Student: Each oxide trap switches with a single time constant, so each has a corner frequency of its own. How can a sum of such signals give a 1/f spectrum, which has no corner at all?

Lecturer: It does so over a finite band, and we can derive both the band and the amplitude. Take an n-channel transistor of width W and length L, with an oxide of thickness tₒₓ, permittivity εₒₓ and capacitance per area Cₒₓ = εₒₓ/tₒₓ. The depth x runs from the channel interface towards the gate. The elementary charge is q, Boltzmann's constant is k, and ω = 2πf. Spectra are one-sided: integrating one over f from 0 to ∞ gives the variance. There are five premises.

First, the channel is uniform and in equilibrium at temperature T. Its states begin at the energy E = 0, its Fermi level is μ, and a state is occupied with probability p(E) = 1/[1 + exp((E − μ)/kT)].

Second, a trap is a single level that is empty or holds one electron. It switches at random with constant rates, independently of the other traps.

Third, it exchanges electrons with the channel, and not with the gate, by elastic tunnelling through a rectangular barrier. The tunnelling rate is taken at the Fermi level and used for all trap energies E > 0.

Fourth, the traps are placed at random, as a Poisson distribution of constant mean density Nₜ per volume and per energy, between x = 0 and a depth d < tₒₓ.

Fifth, a trapped charge acts as if spread evenly over the area WL, and it affects the current through the channel charge, at unchanged mobility.

Student: None of those mentions a time constant. Where does it come from?

Lecturer: From the barrier. Let its height above the Fermi level be Φ and the electron mass in it be m. The decaying solution of the Schrödinger equation is exp(−κx), with κ = √(2Φm)/ħ. The matrix element to a localized trap is proportional to this amplitude, so by Fermi's golden rule the tunnelling rate is

Γ(x) = (1/τ₀) exp(−x/λ), with λ = 1/(2κ) = ħ/[2√(2Φm)].   (1)

Here 1/τ₀ is the rate at the interface, a parameter of the model. Capture needs an occupied channel state at the trap's energy and has the rate Γp. Emission needs an empty one and has the rate Γ(1 − p). The probability P that the trap is filled therefore obeys

dP/dt = Γp(1 − P) − Γ(1 − p)P = Γ(p − P).   (2)

It relaxes to p with the time constant

τ = 1/Γ = τ₀ exp(x/λ).   (3)

Student: I object. In a cold device a trap above the Fermi level waits a long time for an electron. Its time constant should depend on energy.

Lecturer: Its mean empty time, τ/p, does, and so does its mean filled time, τ/(1 − p). But the relaxation rate in (2) is the sum of the capture and emission rates, and p cancels in that sum. The energy enters through the strength of the fluctuation.

Let n(t) be 1 for a filled trap and 0 for an empty one. The trap is filled at time zero with probability p. If it is, (2) gives P(t) = p + (1 − p) exp(−t/τ) afterwards. Hence ⟨n(0)n(t)⟩ = pP(t), and subtracting the squared mean p² leaves the autocovariance

C(t) = p(1 − p) exp(−|t|/τ).

The process is stationary, so the Wiener–Khinchin theorem gives its spectrum:

Sₙ(f) = 4 ∫₀^∞ C(t) cos(ωt) dt = 4p(1 − p) τ/(1 + ω²τ²).   (4)

One factor of 2 comes from including negative times and the other from folding negative frequencies onto positive ones. Integrating (4) over f returns p(1 − p), the variance of n, as the convention requires.

Student: That is noise in an occupation number. The gate is held at a fixed voltage, so what does gate voltage noise mean?

Lecturer: It is the fluctuation of the gate voltage that would be needed to keep the current constant. By the fifth premise that means keeping the channel charge constant, and with it the surface potential and the field between the interface and the trap. Now add the charge −q at depth x. By Gauss's law the field between trap and gate changes by q/(WLεₒₓ). That field extends over the distance tₒₓ − x, so the gate voltage must rise by

ΔV = ΔV₀ (1 − x/tₒₓ), with ΔV₀ = q/(WLCₒₓ).   (5)

One trap thus contributes ΔV² Sₙ(f) to the gate-referred spectrum.

Student: And you add those spectra, although it is the voltages that add?

Lecturer: The autocovariance of a sum contains cross terms between different traps, and these vanish for independent traps. So the spectra add. The mean number of traps in dx dE is WLNₜ dx dE, and the spectrum averaged over trap arrangements is

S(f) = WLNₜ ∫₀^∞ p(1 − p) dE × ∫₀ᵈ ΔV² 4τ/(1 + ω²τ²) dx.   (6)

The integrals separate because p does not depend on depth, while τ and ΔV do not depend on energy.

Student: Why does the energy integral start at zero? There are traps below the channel's band edge too.

Lecturer: They have no channel state at their own energy, so under elastic tunnelling they do not switch. For the others, differentiating the Fermi function gives p(1 − p) = −kT dp/dE, and therefore

∫₀^∞ p(1 − p) dE = kT p(0) = kT/[1 + exp(−μ/kT)].   (7)

We now take a degenerate channel, μ ≫ kT, and replace p(0) by 1, from which it differs by less than exp(−μ/kT). The factor kT is then the effective width of the energy window in which traps are neither persistently full nor persistently empty. The noise is proportional to temperature although the rate (1) contains no thermal activation.

Student: That leaves the depth integral, and still no 1/f.

Lecturer: Take first a shallow trap layer, d ≪ tₒₓ, so that ΔV = ΔV₀ for every trap. From (3), dx = λ dτ/τ: a uniform distribution in depth puts equal numbers of traps into equal intervals of ln τ. With τ₁ = τ₀ exp(d/λ) for the deepest traps, the substitution gives

∫₀ᵈ 4τ/(1 + ω²τ²) dx = 4λ ∫ dτ/(1 + ω²τ²) = (4λ/ω)[arctan(ωτ₁) − arctan(ωτ₀)],

where τ runs from τ₀ to τ₁. Define the corner frequencies f₁ = 1/(2πτ₁) of the deepest traps and f₀ = 1/(2πτ₀) of the shallowest. Since 4/ω = (2/π)/f, equation (6) becomes

S(f) = (K/f) B(f),   (8)

K = q²kT Nₜ λ/(WLCₒₓ²),

B(f) = (2/π)[arctan(f/f₁) − arctan(f/f₀)].

For f₁ ≪ f ≪ f₀ the first arctangent tends to π/2 and the second to zero. Then B tends to 1, and

S(f) = q²kT Nₜ λ/(WLCₒₓ² f).   (9)

This is the result, under the five premises with μ ≫ kT and d ≪ tₒₓ. The area appears to the first power because each squared step scales as 1/(WL)² while the number of traps scales as WL.

Student: How far inside the corners must I be? And the integral of 1/f diverges, which a bounded voltage cannot allow.

Lecturer: For positive z we have arctan z = π/2 − arctan(1/z) and arctan z < z. Together they give

0 < 1 − B < (2/π)(f₁/f + f/f₀),

which bounds the error of setting B = 1. Outside the band, expand the arctangents in (8). For f ≪ f₁ the spectrum levels off at (2/π)K(1/f₁ − 1/f₀), and for f ≫ f₀ it falls as (2/π)K(f₀ − f₁)/f². Both ends are integrable. Each trap contributes ΔV₀² p(1 − p) to the variance, so the total is

ΔV₀² WLNₜ kT d = Kd/λ = K ln(f₀/f₁),

which is finite.

Student: You dropped the factor 1 − x/tₒₓ, though. Slow traps are deep, so they should count for less. Doesn't that spoil the power law?

Lecturer: It bends it, by an amount we can calculate. At frequency f, the traps with ωτ = 1 lie at the depth

ξ = λ ln(f₀/f).

Put u = ln(ωτ) = (x − ξ)/λ. Then τ/(1 + ω²τ²) = 1/(2ω cosh u), so the frequency f selects a layer a few λ thick around ξ. Keeping the full step (5) in (6) gives

S(f) = (K/πf) ∫ (1 − ξ/tₒₓ − λu/tₒₓ)² du/cosh u,

where K/πf means K/(πf) and u runs from −ln(f₀/f) to ln(f/f₁). For f₁ ≪ f ≪ f₀ we extend the limits to ±∞, because 1/cosh u decays exponentially. Expanding the square leaves three integrals. That of 1/cosh u is π, since its antiderivative is 2 arctan(exp u). That of u/cosh u vanishes by symmetry. For that of u²/cosh u, expand in powers of exp(−|u|) and integrate term by term, which gives 8(1 − 1/3³ + 1/5³ − …) = π³/4. Therefore

S(f) = (K/f) G(f), with G(f) = (1 − ξ/tₒₓ)² + [πλ/(2tₒₓ)]².   (10)

Since dξ/d(ln f) = −λ, the local exponent is

γ = −d(ln S)/d(ln f) = 1 − 2(λ/tₒₓ)(1 − ξ/tₒₓ)/G.   (11)

It is below 1, because lower frequencies select deeper traps with smaller steps. When ξ and λ are both small compared with tₒₓ, G and γ tend to 1 and we recover (9).

Student: All of this is an average over trap arrangements. My transistor has one arrangement. If it is small, why should it follow (9)?

Lecturer: It need not, and the fourth premise tells us the scatter. Define

M = WLNₜ kT λ,

the mean number of traps in a depth interval λ and an energy interval kT, so that K = MΔV₀². Under the conditions of (9), one trap contributes

s = (2ΔV₀²/ω) p(1 − p)/cosh u

to the spectrum. By Campbell's theorem for a sum over Poisson-distributed points, the mean of the sum is the integral of s over the trap density, and its variance is the integral of s² over the same density. The mean is (2ΔV₀²/ω) πM, which is (9) again.

For the variance we need two integrals. Changing variable from E to p turns the integral of p²(1 − p)² over energy into kT ∫₀¹ p(1 − p) dp = kT/6. The integral of 1/cosh²u over all u is 2. The variance is thus (2ΔV₀²/ω)² M/3, and the standard deviation σ of the spectrum from device to device, at a fixed frequency, obeys

σ/S = 1/(π√(3M)).   (12)

A single transistor follows (9) closely when 3π²M ≫ 1. When 3π²M falls below 1 the scatter exceeds the mean. Equation (9) then remains the ensemble average, while an individual device shows the sum of its own particular terms of the form (4).

Student: Then put in numbers for a SiO₂ MOSFET at 77 K. With so narrow a thermal window, are there enough traps left?

Lecturer: Take W = 10 µm, L = 10 µm and tₒₓ = 10 nm, observed at f = 1000 Hz. For a model of the oxide we assume a relative permittivity of 4, a barrier Φ = 3 eV and a tunnelling mass of 0.5 electron masses. We also assume τ₀ = 0.1 ns, d = 2 nm, Nₜ = 10¹⁸ cm⁻³ eV⁻¹ and μ = 50 meV. The results belong to this model.

The thermal energy is kT = 6.64 meV, so 1 − p(0) = 5.3 × 10⁻⁴, and the channel is degenerate. Equation (1) gives λ = 0.0797 nm. The deepest traps then have τ₁ = 7.9 s, and the corners are f₁ = 0.020 Hz and f₀ = 1.6 × 10⁹ Hz. Our frequency lies well between them, with 1 − B = 1.3 × 10⁻⁵.

The capacitance is Cₒₓ = 0.00354 F/m², and one electron at the interface gives a step ΔV₀ = 4.52 × 10⁻⁷ V. With M = 52.9, the amplitude is K = 1.08 × 10⁻¹¹ V², and (9) gives

S = 1.08 × 10⁻¹⁴ V²/Hz.

The selected traps lie near ξ = 1.14 nm, so G = 0.786. Of the three factors p(0), B and G that (9) sets to 1, this one departs furthest from 1. Including it by (10) lowers the spectrum to 8.50 × 10⁻¹⁵ V²/Hz, with a local exponent γ = 0.982.

The product fS(f)/K, which equals 1 for the pure 1/f law (9), is plotted against frequency for the same λ = 0.0797 nm, τ₀ = 0.1 ns, d = 2 nm and tₒₓ = 10 nm, with p(0) set to 1. With equal steps it has a plateau at 1 between the corners f₁ and f₀ and falls away outside them. Keeping the full step (5) in (6) tilts the plateau, because lower frequencies select deeper traps, and G(f) follows this tilt until a corner is approached.

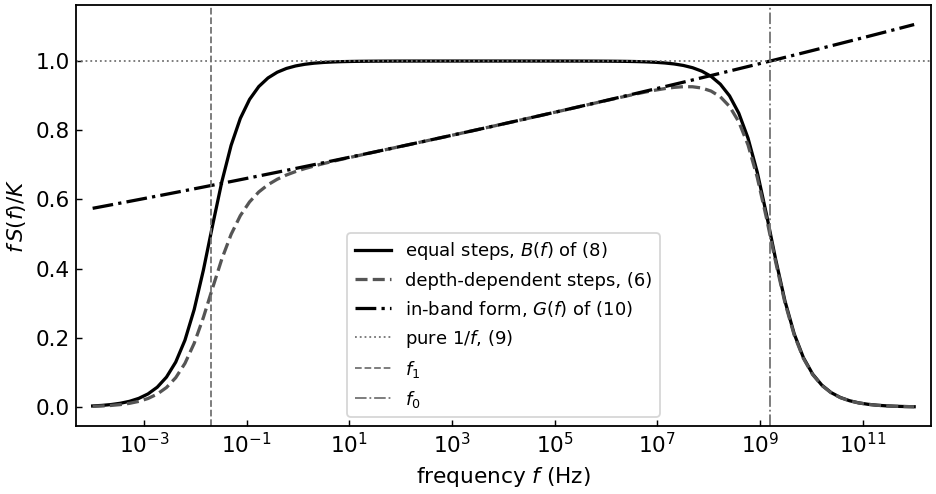

Finally, for equal steps, (12) gives a device-to-device scatter of 2.5 percent, so this transistor has enough traps to follow the average. At the same temperature and trap density, the scatter equals the mean when the gate area is reduced to 0.064 µm².